RESIDUAL LAYER FROM VOLUME CONSERVATION AND ITS PATTERN-DENSITY STEP

STATEMENT

A stamp with cavities of uniform depth d is pressed into an incompressible film of initial thickness h₀. Protrusions cover the fraction f of the area of a region, with 0 < f < 1. If the cavities fill completely and no net volume crosses the edge of the region, the film left under the protrusions has the thickness

hᵣ = h₀ − (1 − f)d.   (1)

This result requires h₀ ≥ (1 − f)d. Two isolated regions 1 and 2 with the same h₀ and the same d then differ in residual layer by

hᵣ₁ − hᵣ₂ = (f₁ − f₂)d.   (2)

The region with the larger protrusion fraction keeps the thicker residual layer.

CONVENTIONS

Heights are measured upward from the flat substrate. A protrusion is a part of the stamp that presses into the film, and a cavity is a recess between protrusions. A protrusion therefore leaves a trench in the polymer, and a cavity leaves a polymer line. The protrusion plane is the plane of the lower faces of the protrusions. The residual layer is the polymer between this plane and the substrate.

The fraction f counts protrusion area, not polymer-line area. If g = 1 − f denotes the area fraction of polymer lines, equation (1) reads hᵣ = h₀ − gd.

PREMISES

P1. The film initially has uniform thickness h₀ within a region of area A.

P2. The polymer has the same constant density in the initial film and in the imprinted film. None of it is lost by evaporation or by passage into the substrate or the stamp.

P3. The region is isolated: the net volume of polymer crossing its perimeter is zero.

P4. Within the region the protrusion plane is parallel to the substrate, and the film touches the whole of each protrusion face.

P5. The stamp keeps its relief. Its cavities have vertical walls and a flat roof at height d above the protrusion plane.

P6. At the end the polymer fills every cavity up to its roof, with no trapped gas.

P7. For equation (2), the stamp can take a different height in each of the two regions. The transition zone between them is not part of either region.

PROOF OF THE RESIDUAL-LAYER FORMULA

Step 1: conservation of volume. Let M be the mass of polymer standing over the area A. By P2 no mass is lost through the substrate, the stamp or evaporation. By P3 the net mass crossing the perimeter is zero, because mass is density times volume and the density is constant. Hence M is the same before and after imprint. Dividing by the constant density gives

V(final) = V(initial).

Step 2: initial volume. By P1 the film is a slab of area A and thickness h₀, so

V(initial) = Ah₀.

Step 3: volume at any stage of filling. Let h be the height of the protrusion plane above the substrate. The area under the protrusions is fA, and by P4 the polymer there has thickness h. Its volume is fAh.

The area under the cavities is (1 − f)A. Let u be the mean height of the polymer surface in the cavities, measured from the protrusion plane. The mean polymer thickness there is h + u, and the volume is (1 − f)A(h + u). The sum is

V = fAh + (1 − f)A(h + u)
  = Ah[f + (1 − f)] + (1 − f)Au
  = A[h + (1 − f)u].

Step 4: balance. Setting this volume equal to Ah₀ and dividing by A gives

h = h₀ − (1 − f)u.   (3)

Each increase of u lowers the protrusion plane by (1 − f) times that increase.

Step 5: complete filling. By P5 and P6 the polymer surface in every cavity lies at the height d above the protrusion plane. Its mean height is therefore u = d. Equation (3) becomes

hᵣ = h₀ − (1 − f)d,

which is equation (1).

Step 6: admissible film thickness. A residual layer cannot have negative thickness. The condition hᵣ ≥ 0 is equivalent to

h₀ ≥ (1 − f)d.

If h₀ is smaller than (1 − f)d, the polymer volume per unit area is smaller than the cavity volume per unit area. Complete filling is then impossible under P3. Even with h = 0, equation (3) gives the mean filling height u = h₀/(1 − f), which is less than d.

Step 7: the formula as a lower bound. The cavity roof limits the polymer surface to heights not above d, so u ≤ d at every stage. Since 1 − f is positive, equation (3) gives

h ≥ h₀ − (1 − f)d.

Equality requires u = d, which means filled cavities. Once they are filled, further descent of the stamp would require polymer to leave the region, contrary to P3. This completes the proof of equation (1).

PROOF OF THE PATTERN-DENSITY STEP

Each region satisfies the premises separately. Equation (1) therefore applies to each with its own protrusion fraction:

hᵣ₁ = h₀ − (1 − f₁)d,
hᵣ₂ = h₀ − (1 − f₂)d.

Subtraction removes h₀:

hᵣ₁ − hᵣ₂ = −(1 − f₁)d + (1 − f₂)d
          = (f₁ − f₂)d.

This is equation (2). The initial thickness shifts both residual layers equally and leaves their difference unchanged.

The cavity roofs lie at hᵣ₁ + d and hᵣ₂ + d. Their difference is also (f₁ − f₂)d. The stamp must therefore accommodate the same height step as the residual layer, which is the freedom stated in P7.

SECOND ROUTE: THE VOLUME THAT MOVES SIDEWAYS

The same balance can be followed from the displaced polymer. During complete filling the protrusion plane descends from h₀ to hᵣ. Its travel is

s = h₀ − hᵣ = (1 − f)d.

Per unit area of the region, the protrusions displace the volume

fs = f(1 − f)d.

The cavity roofs finish at height hᵣ + d. Relative to the original film surface, they stand higher by

hᵣ + d − h₀ = d − s = fd.

The polymer added above the original surface occupies the area fraction 1 − f. Its volume per unit area is

(1 − f)fd.

The displaced and added volumes agree. The volume moved per unit area is symmetric under exchange of f and 1 − f. Its derivative with respect to f is (1 − 2f)d, and its second derivative is −2d. It therefore has its maximum, d/4, at f = 1/2.

The stamp travel behaves differently: it decreases linearly with f. A larger protrusion fraction leaves less cavity volume to fill, so the stamp stops higher.

CONSEQUENCES FOR A GRATING

For a line-space grating of period p and protrusion width w, the area fraction is f = w/p. Equation (1) becomes

hᵣ = h₀ − (1 − w/p)d.

An equal line-space grating has w = p/2, so

hᵣ = h₀ − d/2.

The period has cancelled. Equal line-space gratings with different periods therefore have the same residual layer when h₀, d and the premises are the same.

If the protrusion width changes by δw at fixed period, f changes by δw/p. Since equation (1) is linear in f, the residual layer changes by

δhᵣ = d δw/p.

Wider protrusions give a thicker residual layer. A change δh₀ in initial thickness, with f and d fixed, changes hᵣ by δh₀. A change δd in cavity depth, with h₀ and f fixed, changes it by −(1 − f)δd.

SLOPED CAVITY WALLS

P5 can be relaxed to straight sloping walls. Let each cavity have width a at the protrusion plane. Let each wall occupy the horizontal width b, where 0 < b ≤ a/2, and let the cavity narrow toward its roof. The cross-section consists of two triangles, each of area bd/2, and a rectangle of area (a − 2b)d. Its total area is

bd + (a − 2b)d = (a − b)d.

With one cavity per period p, the mean cavity depth is (a − b)d/p. In the filled state this mean depth replaces (1 − f)d in the volume balance:

hᵣ = h₀ − (a − b)d/p.

Halfway up the cavity, each wall has advanced by b/2, so the cavity width is a − b. Equation (1) therefore retains its form if f is defined at half depth:

f(half) = 1 − (a − b)/p.

The fraction at the protrusion plane is instead 1 − a/p. Inserting that fraction into equation (1) would give a residual layer too small by bd/p.

WHEN THE TWO REGIONS EXCHANGE POLYMER

The role of isolation follows by relaxing P3. Let a net volume Q pass from region 1 into region 2, whose areas are A₁ and A₂. All cavities remain filled, and the other premises remain in force. The two balances are

A₁[hᵣ₁ + (1 − f₁)d] = A₁h₀ − Q,
A₂[hᵣ₂ + (1 − f₂)d] = A₂h₀ + Q.

Dividing by the respective areas and subtracting gives

hᵣ₁ − hᵣ₂ = (f₁ − f₂)d − Q(1/A₁ + 1/A₂).

For Q = 0 this returns equation (2). Transfer from the region of larger f to the region of smaller f reduces the step. The step vanishes when

Q = (f₁ − f₂)d A₁A₂/(A₁ + A₂).

To find the common residual layer, add the two balances with hᵣ₁ = hᵣ₂ = hᵣ. The transferred volume cancels, and division by A₁ + A₂ gives

hᵣ = h₀ − (1 − f̄)d,

where

f̄ = (A₁f₁ + A₂f₂)/(A₁ + A₂).

A single rigid stamp with one protrusion plane parallel to the substrate imposes this common height. If f₁ and f₂ differ, it can fill both regions completely only with the stated transfer Q. Equation (2) instead describes regions without transfer, whose stamp heights can differ.

CHOICE OF INITIAL FILM THICKNESS

Let a layout contain several isolated regions with the same h₀ and d, and let f(min) and f(max) be their smallest and largest protrusion fractions. Equation (1) increases with f, so the thinnest residual layer lies in the region with f(min). If every residual layer must be at least t thick, the requirement is

h₀ ≥ t + [1 − f(min)]d.

At the smallest allowed h₀, the thinnest layer equals t. By equation (2), the thickest equals

t + [f(max) − f(min)]d.

Increasing h₀ raises both values by the same amount. It cannot reduce their difference.

Can a thicker initial film even out the residual layers of two isolated regions? The plot shows equation (1) for cavities 100 nm deep and assumed initial thicknesses of 120 nm and 150 nm, with vertical lines at two assumed protrusion fractions, 1/2 and 0.75. The lines for the two films are parallel, so the thicker film raises both residual layers but leaves the step between them at 25 nm.

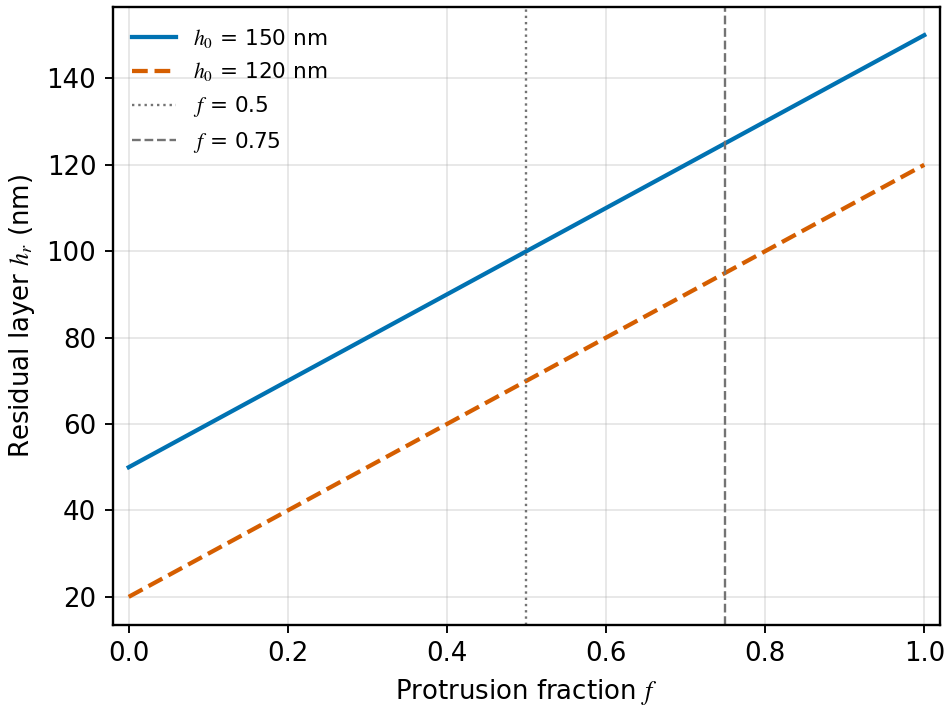

EFFECT ON A RESIDUAL-LAYER ETCH

Let f₁ > f₂. After removal of the stamp, a vertical etch lowers every exposed upward-facing polymer surface by the same depth, while the substrate is not etched and the line widths stay fixed. Region 1 has the thicker residual layer. Clearing both regions therefore requires the etch depth hᵣ₁.

In region 1 the line tops start at hᵣ₁ + d, so lines of height d remain. In region 2 they start at hᵣ₂ + d. Their remaining height is

hᵣ₂ + d − hᵣ₁ = d − (f₁ − f₂)d
              = [1 − (f₁ − f₂)]d.

The pattern-density step is thus subtracted from the line height in the region with the thinner residual layer.

NUMERICAL ILLUSTRATION

An equal line-space grating with cavities 100 nm deep is imprinted into a PMMA film 120 nm thick. The film and stamp obey the premises above. Equal widths give f = 1/2, and equation (1) gives

hᵣ = 120 nm − (1/2)(100 nm) = 70 nm.

The protrusion plane has descended by 50 nm. The polymer line tops stand 170 nm above the substrate. Half the area has this thickness and half has the residual thickness, so the mean is 120 nm, equal to the initial film thickness.

Now let a second isolated region, with the same initial film and cavity depth, have an assumed protrusion fraction of 0.75. Its residual layer is

hᵣ = 120 nm − (1 − 0.75)(100 nm) = 95 nm.

It is thicker than the grating's residual layer by

(0.75 − 1/2)(100 nm) = 25 nm.

Under the etch premises above, clearing both regions requires an etch depth of 95 nm. The grating lines then retain a height of 75 nm, while the lines in the second region retain 100 nm.